\section*{Stepped grading at a Ge/Si interface: what if holes hop back?}

\subsection*{The result and its hidden assumption}

Take holes that drift from germanium into silicon and meet a valence-band offset $\Delta E$ at the interface. Count hole energy upward, so the offset is an uphill step. A held hole escapes at the rate
\begin{equation}
k_1=\frac{1}{\tau_0}\,e^{-\Delta E/kT},
\end{equation}
with $\tau_0$ the escape time at zero barrier. Its waiting time is exponentially distributed with mean $1/k_1$. With the time dependence $e^{j\omega t}$, averaging $e^{-j\omega t}$ over that distribution multiplies the contribution of the later transit by
\begin{equation}
H(\omega)=\frac{1}{1+j\omega\tau_0 e^{\Delta E/kT}} .
\end{equation}

Now split the offset into $N$ equal steps, with the same $\tau_0$ at each, and write $u=\Delta E/kT$.

\textbf{Predict:} what is the mean total delay?

If every trap is visited once, the $N$ mean waits add:
\begin{equation}
T_0(N)=N\tau_0 e^{u/N}.
\label{eq:oneway}
\end{equation}
Treating $N$ as continuous, $d\ln T_0/dN=1/N-u/N^2$ vanishes at $N=u$, where $T_0=e\,\tau_0u$.

The assumption sits in the words ``visited once''. Equation \eqref{eq:oneway} lets a hole climb a step but never return over it. We now drop that assumption and keep the others.

\subsection*{The return rate}

Let the graded region consist of $N$ cells. Each cell is a step of height $\Delta E/N$ followed by a layer of uniform composition. The layers are equally thick and the field is uniform, so a total voltage $V$ across the region lowers the hole energy by $qV/N$ in each layer. A hole waits at the foot of each step. Crossing the last step counts as escape, and holes do not leave the first trap backward. Flight times across the layers are not included in the delay.

\textbf{Predict:} which barrier must a hole climb to return to the previous trap?

It must go back up the potential drop of the layer it has just crossed. With $v=qV/kT$ and the same prefactor in both directions, the forward and backward rates are
\begin{equation}
k=\frac{1}{\tau_0}e^{-u/N},\qquad b=\frac{1}{\tau_0}e^{-v/N},
\end{equation}
and their ratio is
\begin{equation}
\rho=\frac{b}{k}=e^{-(v-u)/N}.
\end{equation}
This is the Boltzmann factor for the energy difference between neighbouring traps, as detailed balance requires for traps with equal densities of states. We take $v>u$, so that $\rho<1$.

\subsection*{The corrected delay}

Let $h_n$ be the mean time to get from trap $n$ to trap $n+1$ for the first time, with trap $N+1$ standing for escape. The hole stays in trap $n$ for a mean time $1/(k+b)$. With probability $b/(k+b)$ it then falls back and needs a further $h_{n-1}+h_n$.

\textbf{Predict:} write the equation for $h_n$ and solve it before reading on.

\begin{equation}
h_n=\frac{1+b\,(h_{n-1}+h_n)}{k+b}
\quad\Longrightarrow\quad
h_n=\frac1k+\rho\,h_{n-1},\qquad h_1=\frac1k .
\end{equation}
Iteration gives $h_n=(1+\rho+\dots+\rho^{n-1})/k$. In the sum over all $n$, the power $\rho^m$ occurs $N-m$ times:
\begin{equation}
T(N)=\tau_0e^{u/N}\sum_{m=0}^{N-1}(N-m)\,\rho^m .
\label{eq:full}
\end{equation}
To first order in $\rho$,
\begin{equation}
T(N)\simeq N\tau_0e^{u/N}\left[1+\left(1-\frac1N\right)\rho\right].
\label{eq:first}
\end{equation}
Check $N=1$: the correction vanishes, because there is no earlier trap to return to.

\subsection*{Where the optimum goes}

\textbf{Predict:} do returns favour more steps or fewer?

Since $v>u$, $\rho$ grows with $N$: thinner layers offer less protection against return. The correction therefore favours fewer steps. To find how many, write $\ln(T/\tau_0)\simeq\ln N+u/N+c(N)$ with $c=(1-1/N)\rho$. At $N=u$ the first two terms have zero slope and curvature $1/u^2$, so the shift obeys $\delta N/u^2+c'(u)=0$. Carrying out the derivative,
\begin{equation}
\delta N=-e^{1-v/u}\left[1+\left(1-\frac1u\right)(v-u)\right].
\label{eq:shift}
\end{equation}

The shift lowers $\ln T$ by $(\delta N)^2/2u^2$. For fixed $u$ and growing $v$, the exponential falls while the bracket grows linearly, so this square vanishes faster than $\rho$. The leading correction to the minimum is then the one at the old optimum:
\begin{equation}
T_{\min}\simeq e\,\tau_0\frac{\Delta E}{kT}\left[1+\left(1-\frac{kT}{\Delta E}\right)e^{1-qV/\Delta E}\right].
\label{eq:min}
\end{equation}

\subsection*{How large is it for Ge/Si?}

The compiled band gaps at 300 K are 0.66 eV for Ge and 1.12 eV for Si (both Wing 2021). We assume a model alignment in which the conduction-band edges coincide, so that the whole gap difference, $\Delta E=$ 0.46 eV, appears as the hole barrier. We also assume a voltage $V=$ 2 V across the graded region. Then $u=$ 17.8 and $v=$ 77.4.

\textbf{Predict:} is the correction to the minimum nearer to one percent or to ten?

Equation \eqref{eq:min} gives 3.3\,\%. Equation \eqref{eq:shift} moves the optimum down by 2.01 steps, from 17.8 to 15.8. The number of steps must be an integer, so compare whole numbers, using equation \eqref{eq:oneway} without returns and the full sum \eqref{eq:full} with them:

\begin{center}
\begin{tabular}{ccc}
\hline
$N$ & $T_0/\tau_0$, no returns & $T/\tau_0$, with returns\\
\hline
15 & 49.12 & 50.00\\
16 & 48.65 & 49.78\\
17 & 48.42 & 49.83\\
18 & 48.37 & 50.10\\
19 & 48.47 & 50.55\\
\hline
\end{tabular}
\end{center}

Within the table, the lowest delay moves from 18 steps to 16. At 18 steps, returns lengthen the delay by 3.57\,\%, where the first-order formula \eqref{eq:first} gives 3.45\,\%. Choosing 16 steps instead reduces the excess over the one-way minimum at 18 steps to 2.91\,\%. These figures belong to the model with its assumed alignment and voltage.

The number of steps $N$ is varied in the plot of the mean delay in units of $\tau_0$, with $\Delta E=$ 0.46 eV and 300 K held fixed; the sum \eqref{eq:full} is drawn as a continuous curve, though only whole $N$ have a meaning. Without returns the minimum lies at $N=u$, and with returns at $V=$ 2 V it is slightly higher and at fewer steps. At 1 V both changes are much larger, and the delay climbs steeply when too many steps are used.

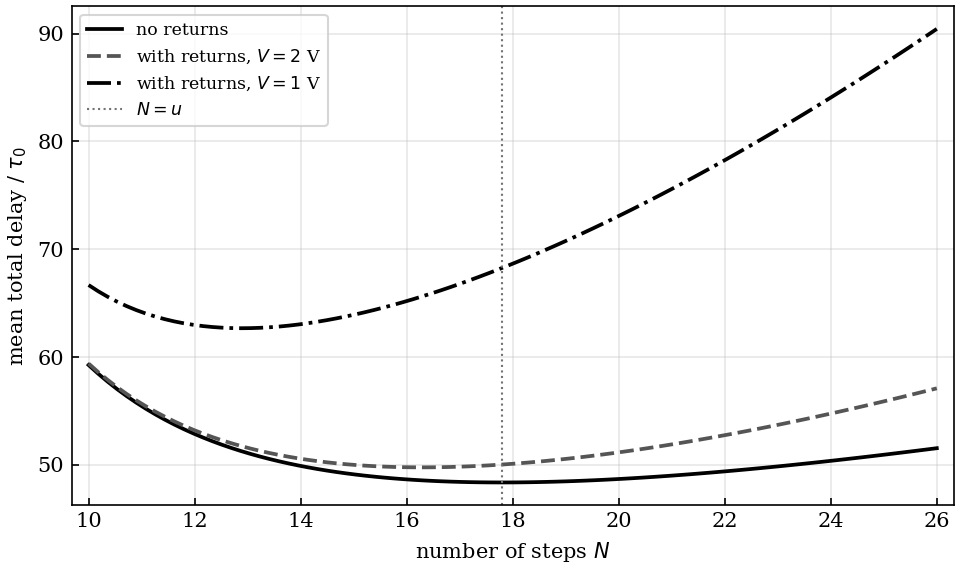

\subsection*{One last prediction}

What voltage keeps the first-order correction at $N=u$ below a chosen fraction $\varepsilon$? The factor $1-1/u$ is less than one, so it suffices that $e^{1-qV/\Delta E}\le\varepsilon$, or
\begin{equation}
V\ge\frac{\Delta E}{q}\left(1+\ln\frac1\varepsilon\right).
\end{equation}
For $\varepsilon=$ 0.01, 2.58 V is sufficient for the model interface. A voltage equal to the band offset in electronvolts is not enough: there $v=u$, forward and backward hops are equally fast, and the first-order correction at $N=u$ is $1-1/u$, which exceeds this $\varepsilon$.